# Curvature drift through a bent magnetic filter: ion charge and energy from the exit displacement

## Statement

**Premises.** SI units and right-handed cylindrical coordinates $(r,\theta,z)$ are used. The filter occupies $0\le\theta\le\varphi$, where $\varphi$ is the bend angle in radians, and carries the toroidal field $\mathbf B=(BR/r)\,\mathbf e_\theta$ with $B>0$. A nonrelativistic ion of mass $m$ and charge $Qe>0$ enters at $r=R$, $z=0$ along the field line, with speed $v$ and no transverse velocity. It suffers no collisions and meets no wall. There is no electric field in the bend, in particular no polarisation field from the separation of ions and electrons. Define

$$\omega=\frac{QeB}{m},\qquad \rho=\frac{v}{\omega},\qquad \varepsilon=\frac{\rho}{R}.$$

The ion is called magnetised when $\varepsilon\ll1$.

**Drift.** The ion leaves the filter displaced out of the bend plane by

$$\Delta z=\frac{\varphi\,mv}{QeB}+\eta,\qquad |\eta|\le\eta_{\max}=\rho\left[\varepsilon\exp(2\varepsilon^2)+\varphi\,\varepsilon^2\exp(4\varepsilon^2)\right].\tag{1}$$

The leading term $\varphi\rho$ is independent of the bend radius $R$, and the ratio $\eta_{\max}/(\varphi\rho)$ tends to zero with $\varepsilon$. Reversing the field reverses $\Delta z$.

**Inversion.** Let the ions leave their source with kinetic energy $E_0$ and be accelerated along the field through a potential drop $U$ before the bend. With $\eta$ dropped,

$$(\Delta z)^2=K\,(U+U_0),\qquad K=\frac{2\varphi^2m}{QeB^2},\qquad U_0=\frac{E_0}{Qe}.\tag{2}$$

Let $h_i$ be measured values of $\Delta z$ at voltages $U_i$, with independent errors of standard deviation $\sigma_h$. Put $y_i=h_i^2$, $w_i=1/(2h_i\sigma_h)^2$ and $W=\sum_i w_i$. A bar denotes the mean with weights $w_i$, and $S=\sum_i w_i(U_i-\bar U)^2$. The weighted least-squares estimates are

$$K=\frac1S\sum_i w_i(U_i-\bar U)\,y_i,\qquad U_0=\frac{\bar y}{K}-\bar U,\qquad Q=\frac{2\varphi^2m}{eB^2K}.\tag{3}$$

**Errors.** Let $B$ have a calibration error of standard deviation $\sigma_B$, common to all readings and independent of their errors. Take $m$, $\varphi$ and the $U_i$ as free of error. To first order in the errors,

$$\sigma_K^2=\frac1S,\qquad \sigma_{U_0}^2=\frac{1}{K^2W}+\left(\frac{\bar y}{K}\right)^2\left(\frac{\sigma_K}{K}\right)^2,\qquad \left(\frac{\sigma_Q}{Q}\right)^2=\left(\frac{\sigma_K}{K}\right)^2+\left(\frac{2\sigma_B}{B}\right)^2.\tag{4}$$

## Proof of the drift formula

The three components of the Lorentz equation are

$$\ddot r-\frac{v_\theta^2}{r}=-\frac{\omega R}{r}\,v_z,\qquad \frac{\mathrm d}{\mathrm dt}(rv_\theta)=0,\qquad \dot v_z=\frac{\omega R}{r}\,v_r .$$

They are unchanged when $\omega$ and $z$ both change sign, which proves the statement on field reversal. With $u=\ln(r/R)$ and the entry conditions, the last two integrate to

$$rv_\theta=Rv,\qquad v_z=\omega R\,u .$$

Multiply the radial equation by $r$ and use $r\ddot r=\mathrm d(rv_r)/\mathrm dt-v_r^2$:

$$\omega R\,v_z=v_\theta^2+v_r^2-\frac{\mathrm d}{\mathrm dt}(rv_r).$$

Since $v_\theta\,\mathrm dt=r\,\mathrm d\theta$, one has $v_\theta^2\,\mathrm dt=Rv\,\mathrm d\theta$. Integration over the transit time $t_\varphi$ therefore gives

$$\Delta z=\varphi\rho+\frac{1}{\omega R}\int_0^{t_\varphi}v_r^2\,\mathrm dt-\frac{(rv_r)_{\rm exit}}{\omega R}.\tag{5}$$

The first term is the product of the curvature drift speed $v^2/(\omega R)$ and the time $\varphi R/v$ needed to follow the field line, so that $R$ cancels. The other two terms form $\eta$.

To bound them, note that the magnetic force does no work, so $v_r^2=v^2-v_\theta^2-v_z^2$. With $1-\exp(-2u)\le2u$,

$$\frac{v_r^2}{v^2}=1-\exp(-2u)-\frac{u^2}{\varepsilon^2}\le\varepsilon^2-\frac{(u-\varepsilon^2)^2}{\varepsilon^2}.$$

Hence $|v_r|\le\varepsilon v$. The left side cannot be negative, so $0\le u\le2\varepsilon^2$ and $r\le R\exp(2\varepsilon^2)$. From $\mathrm dt=r^2\,\mathrm d\theta/(Rv)$ follows $t_\varphi\le(\varphi R/v)\exp(4\varepsilon^2)$. The integral term of (5) is thus at most $\rho\varphi\varepsilon^2\exp(4\varepsilon^2)$, and the exit term is at most $\rho\varepsilon\exp(2\varepsilon^2)$ in magnitude. Their sum is the bound in (1).

## Proof of the inversion and error formulas

The entry speed obeys $v^2=2(E_0+QeU)/m$. Inserting it into the square of the leading term of (1) gives (2).

An error $\delta h_i$ changes $y_i$ by $\delta y_i=2h_i\,\delta h_i$, so $y_i$ has variance $1/w_i$. Write the line as $y=C+K(U-\bar U)$ and minimise

$$\chi^2=\sum_i w_i\left[y_i-C-K(U_i-\bar U)\right]^2 .$$

Because $\sum_i w_i(U_i-\bar U)=0$, the two normal equations decouple. They give $C=\bar y$ and the slope in (3). Comparison with (2) gives $C=K(\bar U+U_0)$, and solving the definition of $K$ for $Q$ completes (3).

Changes of the weights enter the normal equations multiplied by the residuals, which are themselves of first order, so the weights may be held fixed. Then

$$\delta\bar y=\frac1W\sum_i w_i\,\delta y_i,\qquad \delta K=\frac1S\sum_i w_i(U_i-\bar U)\,\delta y_i .\tag{6}$$

These have variances $1/W$ and $1/S$. Their covariance is $\sum_i w_i(U_i-\bar U)/(WS)=0$. Differentiating (3) gives

$$\delta U_0=\frac{\delta\bar y}{K}-\frac{\bar y}{K^2}\,\delta K,\qquad \frac{\delta Q}{Q}=-\frac{\delta K}{K}-2\,\frac{\delta B}{B}.\tag{7}$$

The terms in each sum are uncorrelated, so their variances add, which proves (4). The field calibration does not enter $U_0$.

The dropped remainder acts as a systematic error with $|\delta h_i|\le\eta_{\max,i}$. By (6) and (7), the sensitivities of $K$ and $U_0$ to $h_i$ are

$$a_i=\frac{2h_iw_i(U_i-\bar U)}{S},\qquad b_i=\frac{2h_iw_i}{KW}-\frac{\bar y}{K^2}\,a_i .$$

To first order the remainder therefore shifts the estimates by at most

$$\frac{|\delta Q|}{Q}\le\frac1K\sum_i|a_i|\,\eta_{\max,i},\qquad |\delta U_0|\le\sum_i|b_i|\,\eta_{\max,i}.\tag{8}$$

## Problem

Copper ions, taken to have the single mass 63.546 amu, pass through a 90° filter with $R$ = 500 mm and $B$ = 2 T. The field calibration has a relative standard error of 2 %. The model gives all ions the same unknown charge number $Q$ and the same unknown source energy $E_0$.

The exit height is read on a scale with an unknown zero, as $z^+$ with the field along the motion and as $z^-$ with the field reversed. The readings are made for the exercise. Each has an independent standard error $\sigma_z$ = 0.1 mm, rounding included.

| $U$ (V) | $z^+$ (mm) | $z^-$ (mm) |
|---|---|---|
| 10 | 5.2 | -2.8 |
| 25 | 5.9 | -3.3 |
| 50 | 6.9 | -4.5 |
| 75 | 7.6 | -5.2 |
| 100 | 8.4 | -6.1 |

Find $Q$, $E_0$ and the speed at the source, with their errors.

## Solution

**Displacements.** Field reversal changes the sign of $\Delta z$, so $h=(z^+-z^-)/2$ is free of the scale zero and has $\sigma_h=\sigma_z/\sqrt2$ = 0.071 mm. In the order of the table, the values of $h$ are 4.00, 4.60, 5.70, 6.40 and 7.25 mm.

**Fit.** The weighted sums are $W$ = 9.20 mm⁻⁴, $\bar U$ = 38.48 V, $\bar y$ = 27.18 mm² and $S$ = 8400 V² mm⁻⁴. Equations (3) and (4) give

- $K$ = (0.403 ± 0.011) mm²/V,
- $U_0$ = (29.0 ± 2.0) V,

with $\chi^2$ = 3.2 for 3 degrees of freedom.

**Charge.** The slope gives $Q$ = 2.02 ± 0.10. Its relative error combines 2.7 % from the readings with a larger 4.0 % from the field. The estimate lies within one standard error of 2 and more than five standard errors from 1 and from 3. The ions are doubly charged.

The squared displacements $h_i^2$, plotted against $U$, follow the fitted straight line and lie far from the lines that (2) gives for $Q=1$ and $Q=3$ with $B$ = 2 T and the same $U_0$. The slope measures the charge, while the extrapolation to zero displacement, at $U=-U_0$ = -29.0 V, measures the source energy per charge.

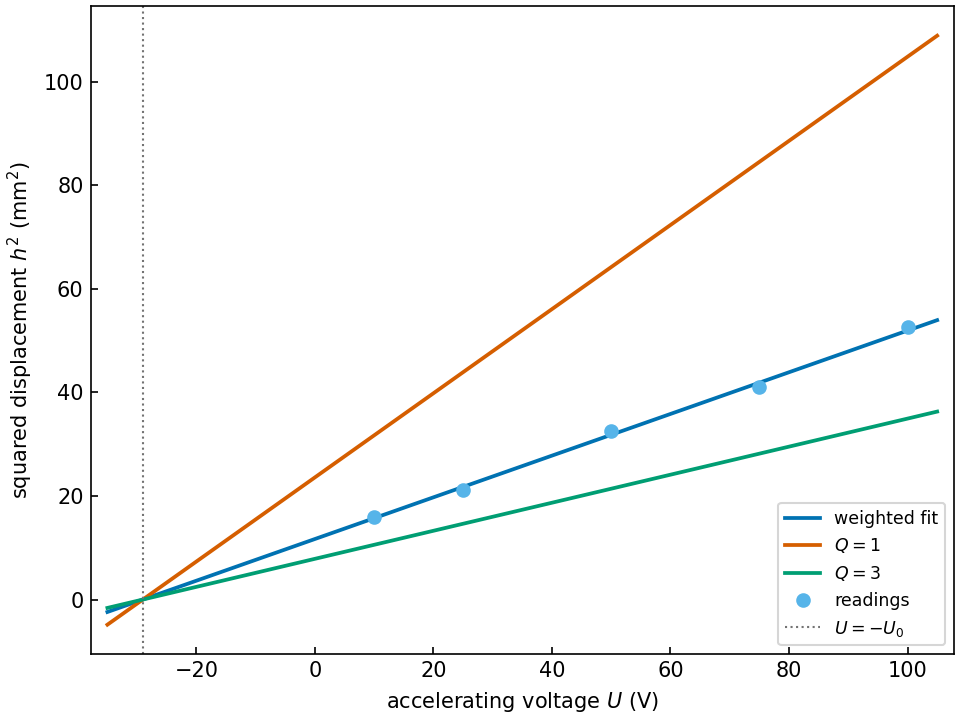

**Energy and speed.** With the integer $Q=2$, the energy $E_0=QeU_0$ has the relative error of $U_0$, and the speed $v_0=\sqrt{2E_0/m}$ has half of it:

- $E_0$ = (58 ± 4) eV,
- $v_0$ = (13.3 ± 0.5) km/s.

One could instead fix $K$ from (2) with $Q=2$ and the calibrated field. Then $\delta K/K=-2\,\delta B/B$ in (7), so $2\sigma_B/B$ replaces $\sigma_K/K$ in the variance of $U_0$. The error of $U_0$ would rise to 2.8 V, so the fitted slope is kept.

**Remainder.** Evaluate (1) with $\rho_i=h_i/\varphi$. At the highest voltage $\varepsilon$ = 0.0092, so the ions are magnetised, and $\eta_{\max}$ = 0.043 mm, which is below $\sigma_h$. By (8), dropping the remainder shifts $Q$ by at most 0.045 and $E_0$ by at most 2.6 eV. Both bounds are below the corresponding standard errors. The bend radius enters these bounds but none of the estimates (3).